# Margin comments on background-impurity scattering in a GaN channel

**The result under comment.** Fixed charges $\pm e$ of volume density $N$ fill the crystal on both sides of a thin two-dimensional electron gas. At zero temperature its transport rate is

$$\frac1\tau=\frac{N m e^4}{8\pi\hbar^3\varepsilon^2k_F^3}\,J(s),\qquad J(s)=\int_0^1\frac{u\,du}{(u+s)^2\sqrt{1-u^2}},\qquad s=\frac{q_{TF}}{2k_F}.$$

The units are SI, $e>0$, and $\varepsilon$ is the absolute permittivity, equal on both sides. One parabolic subband of mass $m$, with two spins and one valley, gives $k_F=\sqrt{2\pi n}$ for a sheet density $n$. Scattering is elastic and taken in the Born approximation.

**"Screened."** The density of states is $m/(\pi\hbar^2)$, so $q_{TF}=me^2/(2\pi\varepsilon\hbar^2)$. A charge at height $z$ has the screened matrix element

$$V_q=\pm\frac{e^2e^{-q|z|}}{2\varepsilon(q+q_{TF})}.$$

In the random-phase approximation at zero temperature, the static polarisability of this gas equals its density of states for $q\le2k_F$. Elastic scattering on the Fermi circle stays within that range, so a constant $q_{TF}$ serves at every angle.

**"Random," "on both sides."** Uncorrelated positions remove the cross terms between different charges, and squaring removes the sign of each charge. What remains is a sum of single-charge terms, with

$$N\int_{-\infty}^{\infty}e^{-2q|z|}\,dz=\frac Nq .$$

**Where the factor $8\pi$ comes from.** The golden rule, with the energy delta function integrated over $k'$, gives

$$\frac1\tau=\frac{Nm}{\pi\hbar^3}\int_0^\pi\frac{1-\cos\theta}{q}\left[\frac{e^2}{2\varepsilon(q+q_{TF})}\right]^2d\theta,\qquad q=2k_F\sin\frac\theta2 .$$

Set $u=\sin(\theta/2)$. Then $1-\cos\theta=2u^2$ and $d\theta=2\,du/\sqrt{1-u^2}$, and the stated result follows. Near $u=0$ the integrand of $J$ behaves as $u/s^2$. Without the weight $1-\cos\theta$ it would behave as $1/u$, and the integral would diverge logarithmically.

**Doing the integral.** For $s>1$ let $x=\sqrt{s^2-1}$. The substitutions $u=\cos\varphi$ and $t=\tan(\varphi/2)$ give

$$I(s)=\int_0^1\frac{du}{(u+s)\sqrt{1-u^2}}=\frac{\arctan x}{x}.$$

Since $u/(u+s)^2=1/(u+s)-s/(u+s)^2$, one has $J=I+s\,dI/ds$. With $dx/ds=s/x$ this becomes

$$J=\frac{1-I}{x^2}=\frac{x-\arctan x}{x^3}.$$

As $s\to1$, $J\to1/3$, so the point $s=1$ is regular.

**From rate to mobility.** Define $a=4\pi\varepsilon\hbar^2/(me^2)$. Then $q_{TF}=2/a$ and $s=1/(ak_F)$. The inverse mobility $m/(e\tau)$ due to the charges is

$$\frac1{\mu_N}=N\,\frac{ha}{e}\,F(s),\qquad F(s)=s^3J(s).$$

Mass and permittivity therefore enter through $a$ alone.

**The inverse problem.** A model channel in high-purity GaN has an assumed mass of 0.2 electron masses. Its permittivity is taken as isotropic, with the relative value 10.4 (compiled static value along $c$, 300 K, Ioffe Institute). These give $a$ = 2.75 nm. The following low-temperature readings are made up for the exercise and rounded as data are:

| State | $n$ (cm⁻²) | $\mu$ (cm² V⁻¹ s⁻¹) |
|---|---|---|
| A | 5 × 10¹¹ | 6.35 × 10⁵ |
| B | 10¹² | 9.42 × 10⁵ |
| C | 2 × 10¹² | 1.36 × 10⁶ |

Each mobility has an independent relative standard error $r$ of 2 %, rounding included. The densities are taken as exact. Find $N$ and the strength of a second scattering mechanism, described next.

**Why the second mechanism adds a constant.** Let the channel also hold short-range defects, uncorrelated with the charges, whose total matrix element depends on neither $q$ nor $n$. The density of states is constant as well, so their transport rate does not depend on $n$. Both mechanisms are elastic and act on the same Fermi circle, so their rates add. With $y_i=1/\mu_i$ and $K=ha/e$,

$$y_i=NK F_i+b .$$

The unknowns are $N$ and $b$, and the problem is linear in both. The coefficients are:

| State | $s$ | $F(s)$ |
|---|---|---|
| A | 2.05 | 1.10 |
| B | 1.45 | 0.632 |
| C | 1.03 | 0.349 |

All three values of $s$ exceed 1, so the arctangent form applies.

**Solving with A and C.** Subtracting the two equations removes $b$:

$$N=\frac{y_A-y_C}{K(F_A-F_C)},\qquad b=\frac{F_Ay_C-F_Cy_A}{F_A-F_C}.$$

The readings give $N$ = 9.88 × 10¹⁴ cm⁻³. The defects alone would give a mobility $1/b$ = 2.91 × 10⁶ cm² V⁻¹ s⁻¹.

**How the errors carry through.** To first order $|\delta y|=|\delta\mu|/\mu^2$, so $y_i$ has standard error $r y_i$. Independent errors add in squares:

$$\sigma_N=\frac{r\sqrt{y_A^2+y_C^2}}{K(F_A-F_C)},\qquad
\sigma_b=\frac{r\sqrt{F_A^2y_C^2+F_C^2y_A^2}}{F_A-F_C}.$$

Hence $\sigma_N$ = 4.1 × 10¹³ cm⁻³, or 4.1 % of $N$. The relative error of $b$, and to first order that of $1/b$, is 7.6 %. The subtraction amplifies the relative error of a reading by

$$\frac{\sigma_N}{rN}=\frac{\sqrt{y_A^2+y_C^2}}{y_A-y_C},$$

which is 2.07 here.

**The two errors are linked.** A higher $y_A$ raises $N$ and lowers $b$; a higher $y_C$ does the reverse. The correlation coefficient is

$$\rho=-\frac{F_Cy_A^2+F_Ay_C^2}{\sqrt{(y_A^2+y_C^2)(F_A^2y_C^2+F_C^2y_A^2)}},$$

with the value −0.86. An error calculation for any quantity that uses both $N$ and $b$ must include it.

**What B is for.** Reading B was not used in the solution, so it can test the model. Eliminating $N$ and $b$ gives the prediction

$$y_B^{\rm pred}=w y_A+(1-w)y_C,\qquad w=\frac{F_B-F_C}{F_A-F_C}.$$

This form already contains the correlation. It predicts a mobility of 9.48 × 10⁵ cm² V⁻¹ s⁻¹. The difference $y_B-y_B^{\rm pred}$ has the standard error

$$r\sqrt{w^2y_A^2+(1-w)^2y_C^2+y_B^2}.$$

The observed difference is 0.27 of these standard errors in magnitude. It is below one, so B agrees with the two-parameter model within the stated errors.

Mobility is plotted against sheet density, with $a$ = 2.75 nm, $N$ = 9.88 × 10¹⁴ cm⁻³ and $1/b$ = 2.91 × 10⁶ cm² V⁻¹ s⁻¹ held fixed. The curve for both mechanisms passes through A and C by construction and close to B. With increasing density the charges-alone mobility rises towards the constant defect-limited value, so the defects take a growing share of the total inverse mobility.

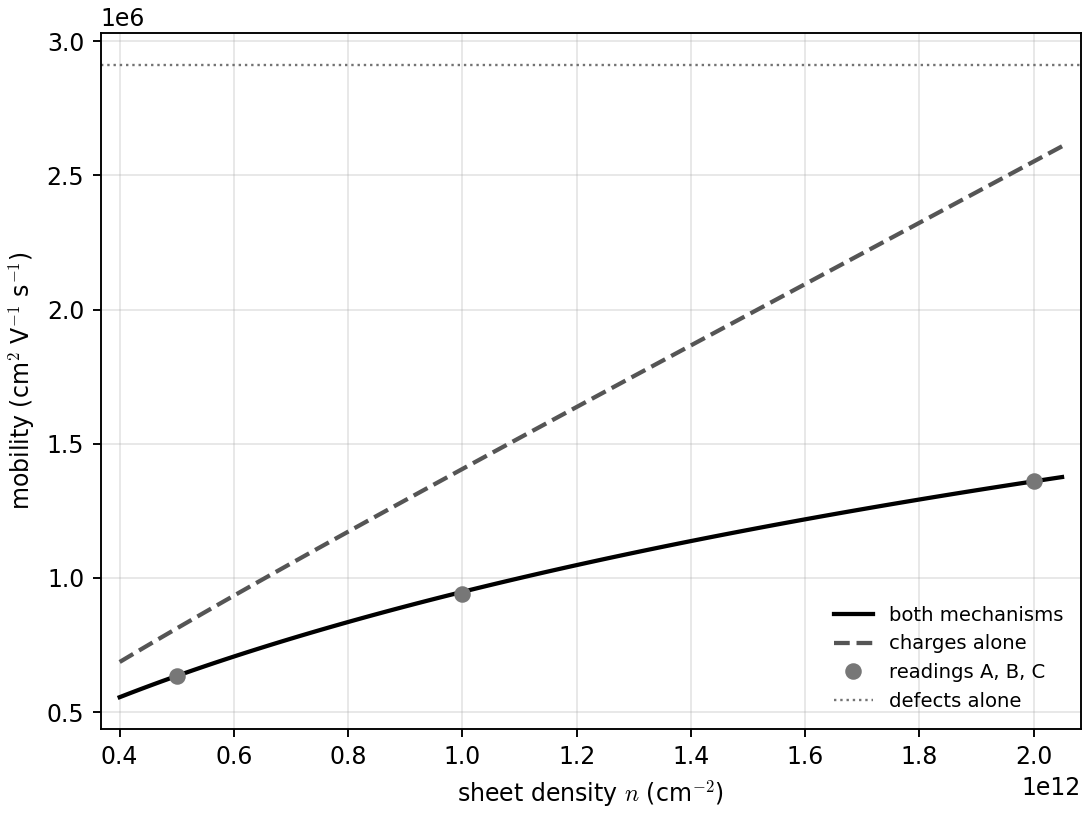

**What an error in $a$ would do.** The errors above hold $a$ fixed. With the readings unchanged, a small relative error $\delta$ in $a$ changes $N$ by the relative amount $\kappa\delta$, where

$$\kappa=-1+\frac{s_AF'(s_A)-s_CF'(s_C)}{F_A-F_C}.$$

The first term comes from $K\propto a$, the second from $s\propto1/a$. Here $\kappa$ = 0.39. Since $a\propto1/m$, a small relative error in the assumed mass acts with the opposite sign.

**The background-limited mobility.** At the density of state B, the charges alone would give

$$\mu_N=\frac{1}{NKF_B},$$

which is 1.41 × 10⁶ cm² V⁻¹ s⁻¹. To first order its relative standard error from the readings equals that of $N$, 4.1 %. This mobility and the inferred $N$ belong to the model with the assumed mass.